Appendix A. Liouville's theorem and stationary ensembles

A.1 Premises and conventions

A classical system with n degrees of freedom is described by canonical coordinates q₁, …, qₙ and momenta p₁, …, pₙ. Together they form a point z = (q, p) of phase space, taken here to be the whole of 2n-dimensional real space. The derivation rests on three premises.

(P1) The motion obeys Hamilton's equations,

dqᵢ/dt = ∂H/∂pᵢ,  dpᵢ/dt = −∂H/∂qᵢ,  (A1)

with a Hamiltonian H(z, t) that has continuous partial derivatives up to second order. The right-hand sides form the phase-space velocity v, so that (A1) reads dz/dt = v(z, t). An explicit time dependence of H is allowed in Sections A.2 to A.4.

(P2) Every solution of (A1) exists for all times, past and future.

(P3) An ensemble is a probability distribution of initial points. Each member moves according to (A1) with the same H, and no member is added or removed.

Let Φₜ be the map that takes the initial point z₀ to the point z(t) reached at time t. By (P1), (P2) and the theorems on uniqueness and differentiable dependence on initial data for ordinary differential equations, Φₜ maps phase space one-to-one onto itself. Both Φₜ and its inverse are continuously differentiable in the phase-space point and in t.

Volumes are measured by the dimensionless element

dΓ = dq₁ … dqₙ dp₁ … dpₙ / hⁿ,  (A2)

where Planck's constant h = 2πħ serves as the unit of action. The ensemble is represented by a dimensionless density ρ(z, t) ≥ 0 with ∫ρ dΓ = 1 and initial value ρ₀(z). Averages are ⟨A⟩ = ∫Aρ dΓ. Integrals without stated limits extend over all of phase space and are assumed to converge absolutely. Wherever a density is differentiated, ρ₀ is assumed to be continuously differentiable.

The sign convention for the Poisson bracket is

{A, B} = Σᵢ (∂A/∂qᵢ ∂B/∂pᵢ − ∂A/∂pᵢ ∂B/∂qᵢ).  (A3)

For a differentiable function A(z, t), the chain rule and (A1) give the rate of change along a trajectory:

dA/dt = ∂A/∂t + Σᵢ (∂A/∂qᵢ ∂H/∂pᵢ − ∂A/∂pᵢ ∂H/∂qᵢ) = ∂A/∂t + {A, H}.  (A4)

Here ∂/∂t is taken at a fixed point of phase space, whereas d/dt follows the moving point.

A.2 Conservation of phase-space volume

The divergence of the velocity field (A1) is

div v = Σᵢ (∂²H/∂qᵢ∂pᵢ − ∂²H/∂pᵢ∂qᵢ) = 0.  (A5)

Each term of the sum vanishes because the second derivatives of H are continuous, so that by Schwarz's theorem their order is immaterial.

To pass from this local statement to finite volumes, introduce the Jacobian matrix M of the map Φₜ, with entries Mⱼₗ = ∂zⱼ(t)/∂zₗ(0), where j and l run from 1 to 2n. At t = 0 it is the unit matrix. Differentiating dzⱼ/dt = vⱼ(z, t) with respect to zₗ(0) gives

dMⱼₗ/dt = Σₘ Λⱼₘ Mₘₗ,  Λⱼₘ = ∂vⱼ/∂zₘ,  (A6)

with Λ evaluated on the trajectory.

The determinant J = det M is linear in each row of M. Its time derivative is therefore a sum of 2n determinants, in the j-th of which row j is replaced by its time derivative. By (A6) that derivative is the sum over m of Λⱼₘ times row m. A term with m ≠ j produces a determinant with two proportional rows, which vanishes. The term with m = j produces ΛⱼⱼJ. Summing over j,

dJ/dt = (Σⱼ Λⱼⱼ) J = (div v) J.  (A7)

With (A5) and the initial value J = 1, it follows that

J = 1 for all z₀ and t.  (A8)

Let R be a region of finite volume and Φₜ(R) its image. By the change-of-variables theorem, the volume of the image is the integral of |J| dΓ₀ over R, where dΓ₀ is the element (A2) in the initial variables. By (A8) this is the volume of R. Hamiltonian flow thus preserves the volume of every such region, whatever it does to its shape. This is Liouville's theorem in its geometric form.

A.3 The Liouville equation

By (P3) and the one-to-one character of Φₜ, the members found in Φₜ(R) at time t are the members that started in R. The integral of ρ(z, t) dΓ over Φₜ(R) therefore equals the integral of ρ₀(z₀) dΓ₀ over R. Substituting z = Φₜ(z₀) in the first integral turns it into the integral of ρ(Φₜ(z₀), t) J dΓ₀ over R. Since R is arbitrary, the two integrands agree, and J = 1 gives

ρ(Φₜ(z₀), t) = ρ₀(z₀).  (A9)

Densities that differ on a set of zero volume describe the same ensemble and are not distinguished. Equation (A9) requires no smoothness of ρ₀. It says that the density is constant along each trajectory, and it solves the evolution problem: to find ρ at a point z at time t, follow the trajectory through z back to time zero and read off ρ₀ there.

If ρ₀ is continuously differentiable, so is ρ, because the inverse of Φₜ is. The right-hand side of (A9) does not depend on t. Differentiating the left-hand side with (A4) yields the Liouville equation,

dρ/dt = ∂ρ/∂t + {ρ, H} = 0.  (A10)

The product rule and (A5) give div(ρv) = v·∇ρ + ρ div v = {ρ, H}. Equation (A10) is therefore the same as the continuity equation ∂ρ/∂t + div(ρv) = 0 for a fluid of probability that flows without compression.

A.4 Constancy of the fine-grained entropy

Let G be a function with G(0) = 0 for which G(ρ₀) is integrable. The substitution z = Φₜ(z₀), together with (A8) and (A9), gives

∫G(ρ(z, t)) dΓ = ∫G(ρ(Φₜ(z₀), t)) J dΓ₀ = ∫G(ρ₀(z₀)) dΓ₀.  (A11)

The choice G(ρ) = ρ shows that normalisation is preserved. The choice G(ρ) = −kρ ln ρ, where k is Boltzmann's constant and 0 ln 0 is defined as 0, shows that the fine-grained entropy

S[ρ] = −k ∫ρ ln ρ dΓ  (A12)

keeps its initial value:

S[ρ(t)] = S[ρ₀].  (A13)

No step so far has required H to be independent of time. Equation (A13) therefore holds also when work is done on the system through a time-dependent parameter of H.

The same substitution applies to two densities ρ and ρ′ that evolve under the same H. Both obey (A9), so

∫|ρ − ρ′| dΓ = ∫|ρ₀ − ρ₀′| dΓ₀.  (A14)

The distance between two ensembles, measured by this integral, is a constant of the motion.

A.5 Stationary ensembles

From here on H has no explicit time dependence. An ensemble is called stationary if ρ(z, t) = ρ₀(z) for all z and t. In such an ensemble the average of every observable A(z) is constant. For a continuously differentiable density the criterion is

the ensemble is stationary if and only if {ρ₀, H} = 0.  (A15)

For necessity, suppose the ensemble is stationary. Then ∂ρ/∂t = 0, and (A10) reduces to {ρ₀, H} = 0.

For sufficiency, suppose {ρ₀, H} = 0 throughout phase space. Applying (A4) to the time-independent function ρ₀ shows that it is constant along trajectories, so ρ₀(Φₜ(z₀)) = ρ₀(z₀). Comparison with (A9) gives ρ(Φₜ(z₀), t) = ρ₀(Φₜ(z₀)). Every point z is the image of some z₀, and hence ρ(z, t) = ρ₀(z).

Call a differentiable function Y(z) an integral of the motion if it has no explicit time dependence and {Y, H} = 0. The Hamiltonian is one, since the bracket (A3) is antisymmetric and {H, H} = 0. Criterion (A15) states that a stationary density is itself an integral of the motion. Given further integrals Y₁, …, Yᵣ, consider

ρ₀ = F(H, Y₁, …, Yᵣ),  (A16)

with F continuously differentiable, non-negative and such that ρ₀ is normalised. The bracket is linear in the first derivatives of its first argument, so the chain rule gives

{ρ₀, H} = (∂F/∂H){H, H} + Σⱼ (∂F/∂Yⱼ){Yⱼ, H} = 0.  (A17)

Every density of the form (A16) is therefore stationary. One example is the canonical ensemble at temperature T,

ρ_can = exp(−H/kT)/Z,  Z = ∫exp(−H/kT) dΓ,  (A18)

provided that Z is finite.

The microcanonical ensemble has the density

ρ_mc = 1/W for E ≤ H ≤ E + ΔE, and ρ_mc = 0 elsewhere,  (A19)

where W is the volume of the energy shell, assumed finite and non-zero. This density is discontinuous, so its stationarity is established from (A9). Energy is conserved along each trajectory, and a point therefore lies in the shell at time t if and only if it lay there at time zero. Thus (A9) returns the same density at all times. Inserting (A19) in (A12) gives S = k ln W.

Stationarity does not by itself make the density a function of H alone. Take n = 2 and an isotropic oscillator of mass μ and angular frequency ω, with H = (p₁² + p₂²)/(2μ) + μω²(q₁² + q₂²)/2. For the angular momentum L = q₁p₂ − q₂p₁,

{L, H} = (p₂p₁ − p₁p₂)/μ + μω²(q₂q₁ − q₁q₂) = 0.  (A20)

A density proportional to L² exp(−H/kT) is then stationary, yet it vanishes on the straight-line orbits and is positive on the circular orbits of the same energy. Equal weighting of all points of an energy shell is thus a premise additional to (P1)–(P3). If, on the other hand, each level set of H is a single trajectory, a density that is constant along trajectories is constant on each level set, and every stationary density is a function of H.

Two consequences concern ensembles that are not stationary. First, take ρ′ in (A14) to be any stationary density. Its distance from a non-stationary ρ is positive and constant, so ρ does not converge to it in the sense of that distance.

Second, entropies can be compared by means of the inequality ln x ≤ x − 1, in which equality holds at x = 1 and nowhere else. For normalised densities ρ and ρ′ with ρ′ > 0 it gives ρ ln(ρ′/ρ) ≤ ρ′ − ρ. The right-hand side integrates to zero, which leaves Gibbs's inequality,

S[ρ] ≤ −k ∫ρ ln ρ′ dΓ,  (A21)

with equality if and only if ρ = ρ′. For ρ′ = ρ_can the right-hand side is k ln Z + ⟨H⟩/T. If T is chosen so that ρ_can has the same mean energy as ρ, this is S[ρ_can]. Any other ensemble of that mean energy has a lower entropy, and by (A13) the deficit does not change with time.

A.6 A shearing patch in the harmonic oscillator

Consider one vibrational coordinate q, with reduced mass μ and force constant κ:

H = p²/(2μ) + κq²/2,  ω = √(κ/μ).  (A22)

Hamilton's equations are dq/dt = p/μ and dp/dt = −μω²q. With θ = ωt their solution is

q = q₀ cos θ + (p₀/(μω)) sin θ,
p = −μωq₀ sin θ + p₀ cos θ.  (A23)

It exists for all times, as (P2) requires, and has the period τ = 2π/ω. Its Jacobian determinant is cos²θ + sin²θ = 1, in agreement with (A8).

As the initial patch take a Gaussian centred on the origin, with standard deviations σ in q and σₚ in p:

ρ₀ = (ħ/(σσₚ)) exp(−X₀),  X₀ = q²/(2σ²) + p²/(2σₚ²).  (A24)

The integral of exp(−X₀) over q and p is 2πσσₚ, so ρ₀ is normalised with the element dΓ = dq dp/h. Write σₚ = λμωσ, which defines the shape parameter λ > 0, and let E₀ = κσ². The mean energy is

⟨H⟩ = σₚ²/(2μ) + κσ²/2 = E₀(1 + λ²)/2.  (A25)

Since ∂ρ₀/∂q = −qρ₀/σ² and ∂ρ₀/∂p = −pρ₀/σₚ², the bracket with the Hamiltonian is

{ρ₀, H} = −(1 − 1/λ²) qp ρ₀/(μσ²).  (A26)

By (A15) the patch is stationary if and only if λ = 1. In that case X₀ = H/E₀, and (A24) is the canonical density with kT = E₀.

For general λ introduce the scaled variables x = q/σ and y = p/(μωσ), in which (A23) is a rigid rotation. The point (x, y) at time t started from x₀ = x cos θ − y sin θ and y₀ = x sin θ + y cos θ. By (A9), ρ = (ħ/(σσₚ)) exp(−X), with

2X = x₀² + y₀²/λ² = (D₂x² − 2Kxy + D₁y²)/λ²,  (A27)

where

D₁ = cos²θ + λ² sin²θ,
D₂ = sin²θ + λ² cos²θ,
K = (λ² − 1) sin θ cos θ.  (A28)

On multiplying out, the terms proportional to 1 + λ⁴ cancel, leaving

D₁D₂ − K² = λ²(cos²θ + sin²θ)² = λ².  (A29)

Completing the square in y and using (A29) gives 2X = x²/D₁ + (D₁/λ²)(y − Kx/D₁)². In the original variables,

ρ(q, p, t) = (ħ/(σσₚ)) exp[−q²/(2Δq²) − (p − sq)²/(2δp²)],  (A30)

with

Δq = σ√D₁,  δp = σₚ/√D₁,  s = μωK/D₁.  (A31)

Here Δq is the standard deviation of q, δp is the standard deviation of p at fixed q, and sq is the mean momentum at fixed q. The patch at time t thus has the shape obtained by stretching the initial patch by the factor √D₁ along q, compressing it by the same factor along p, and then applying the shear p → p + sq. Each of these operations on the shape, the combined stretch and compression and the shear, has unit determinant. The ellipse X = 1 accordingly encloses the constant area 2πΔq δp = 2πσσₚ. The functions (A28) repeat when θ increases by π, so the shear is periodic and the patch recovers its initial form after each half period.

The entropy can be read directly from (A30). Each of the two squared terms in X has the mean 1/2, so ⟨X⟩ = 1. Since −ln ρ = ln(σσₚ/ħ) + X and σσₚ = λE₀/ω,

S = k[1 + ln(σσₚ/ħ)] = k[1 + ln(λE₀/(ħω))]  (A32)

at every time, as (A13) requires.

The full momentum variance Δp² adds the spread of the conditional means to the conditional variance. By (A29) it is Δp² = δp² + s²Δq² = (μωσ)²D₂. Hence

Δq Δp = σσₚ √(1 + K²/λ²).  (A33)

The product of the two full widths oscillates, because it takes no account of the correlation between q and p that the shear creates. It is largest at θ = π/4 and at intervals of π/2 from there, where |K| = |λ² − 1|/2.

A.7 Stationary ensembles associated with the patch

Introduce the energy E and an angle φ through q = √(2E/κ) cos φ and p = μω√(2E/κ) sin φ. Then dq dp = dE dφ/ω, and the motion (A23) is φ = φ₀ − ωt at fixed E. Each level set of H is a single trajectory, so the stationary densities are the functions of E. For such functions, integration over φ reduces dΓ to dE/(ħω).

With u = E/E₀, the exponent of the initial patch is

X₀ = u(cos²φ + sin²φ/λ²) = u(a + b cos 2φ),
a = (1 + 1/λ²)/2,  b = (1 − 1/λ²)/2.  (A34)

Averaging ρ over one period at a fixed point is the same as averaging ρ₀ over φ. The mean of exp(−bu cos 2φ) over a full turn is the modified Bessel function I₀(bu), by its integral representation. The time-averaged density is therefore

ρ_av = (ħω/E₀) w(u),  w(u) = exp(−au) I₀(bu)/λ.  (A35)

It is a function of energy and hence stationary. The function w is the probability density of u, both in ρ_av and in ρ at any time, since averaging over φ leaves the distribution of energy unchanged. Inserting (A35) in (A12) gives

S_av = k[ln(E₀/(ħω)) − ∫w ln w du],  (A36)

where u runs from 0 to ∞.

For the canonical ensemble, (A18) gives Z = ∫exp(−E/kT) dE/(ħω) = kT/(ħω), and the mean energy is kT. Matching this to (A25) and using S_can = k ln Z + ⟨H⟩/T, we obtain

S_can = k[1 + ln(⟨H⟩/(ħω))] = S + k ln[(1 + λ²)/(2λ)].  (A37)

Now put ρ′ = ρ_av in (A21). Because ln ρ_av depends on energy alone, its mean is the same in ρ as in ρ_av, and the right-hand side equals S_av. Furthermore ρ_av has the same mean energy as ρ_can. The two applications of Gibbs's inequality give

S ≤ S_av ≤ S_can.  (A38)

For λ ≠ 1 both inequalities are strict. The first is strict because ρ depends on φ and ρ_av does not. The second is strict because ln I₀(bu) has zero slope at u = 0 without being constant, so that w is not a pure exponential.

A.8 Numerical illustration: a model of the CO stretch

Model the CO stretch as the classical oscillator (A22), with q the displacement of the bond length from equilibrium. Take atomic masses of 12 amu and 16 amu and an assumed force constant κ = 1900 N/m. All numbers below belong to this model. The reduced mass, the product of the two masses divided by their sum, is μ = 6.86 amu. This gives ω = 4.08 × 10¹⁴ s⁻¹, a period τ = 15.4 fs and ħω = 0.269 eV.

Choose a patch with σ = 4 pm and λ = 3. Then σₚ = 5.58 × 10⁻²³ kg m/s, E₀ = 0.190 eV and ⟨H⟩ = 0.949 eV. Since λ ≠ 1, the patch is not stationary. Equations (A28), (A31) and (A33) give its evolution over a quarter period:

θ | t (fs) | Δq (pm) | δp/σₚ | s/(μω) | Δq δp/ħ | Δq Δp/ħ
0 | 0 | 4.00 | 1 | 0 | 2.12 | 2.12
π/8 | 0.96 | 5.89 | 0.679 | 1.30 | 2.12 | 2.91
π/4 | 1.92 | 8.94 | 0.447 | 0.80 | 2.12 | 3.53
3π/8 | 2.88 | 11.19 | 0.357 | 0.36 | 2.12 | 2.91
π/2 | 3.85 | 12.00 | 0.333 | 0 | 2.12 | 2.12

During this interval the patch widens in q by the factor λ and narrows in p at fixed q by the same factor, while the shear rises from zero and returns to zero. The product of the full widths grows by a factor of 1.67 at θ = π/4 and then falls back. The area inside the ellipse X = 1 stays at 2.12 h throughout, and by (A32) the fine-grained entropy stays at S = 1.75 k.

The product of the widths in q and p, in units of ħ, is plotted against θ over the same quarter period, for σ = 4 pm and λ = 3. Formed with the full momentum width, Δq Δp rises to 3.53 ħ at θ = π/4, whereas Δq δp, formed with the width at fixed q, stays at 2.12 ħ. The two curves meet at θ = 0 and θ = π/2, where the shear vanishes and q and p are uncorrelated.

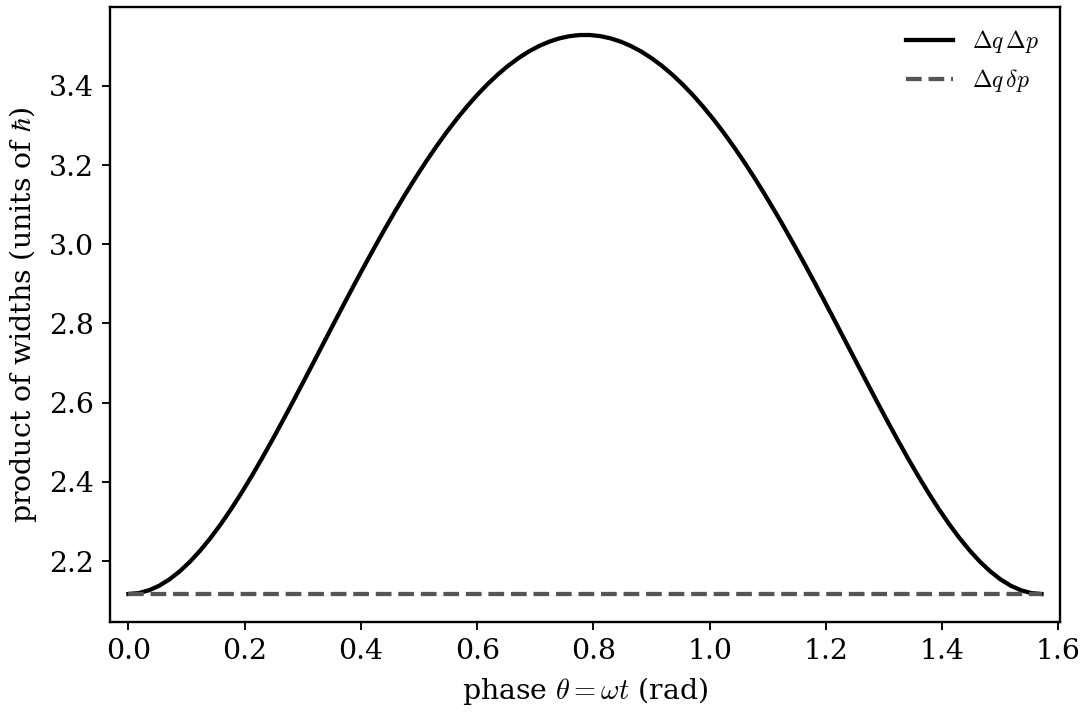

Numerical integration of (A36) gives S_av = 2.22 k for the time-averaged ensemble, and (A37) gives S_can = 2.26 k for the canonical ensemble of the same mean energy. These two stationary ensembles lie above the patch in entropy by 0.468 k and 0.511 k, respectively. The Hamiltonian flow carries the patch into neither of them: it returns the patch to its initial form every 7.69 fs, with its area and entropy unchanged at all times in between.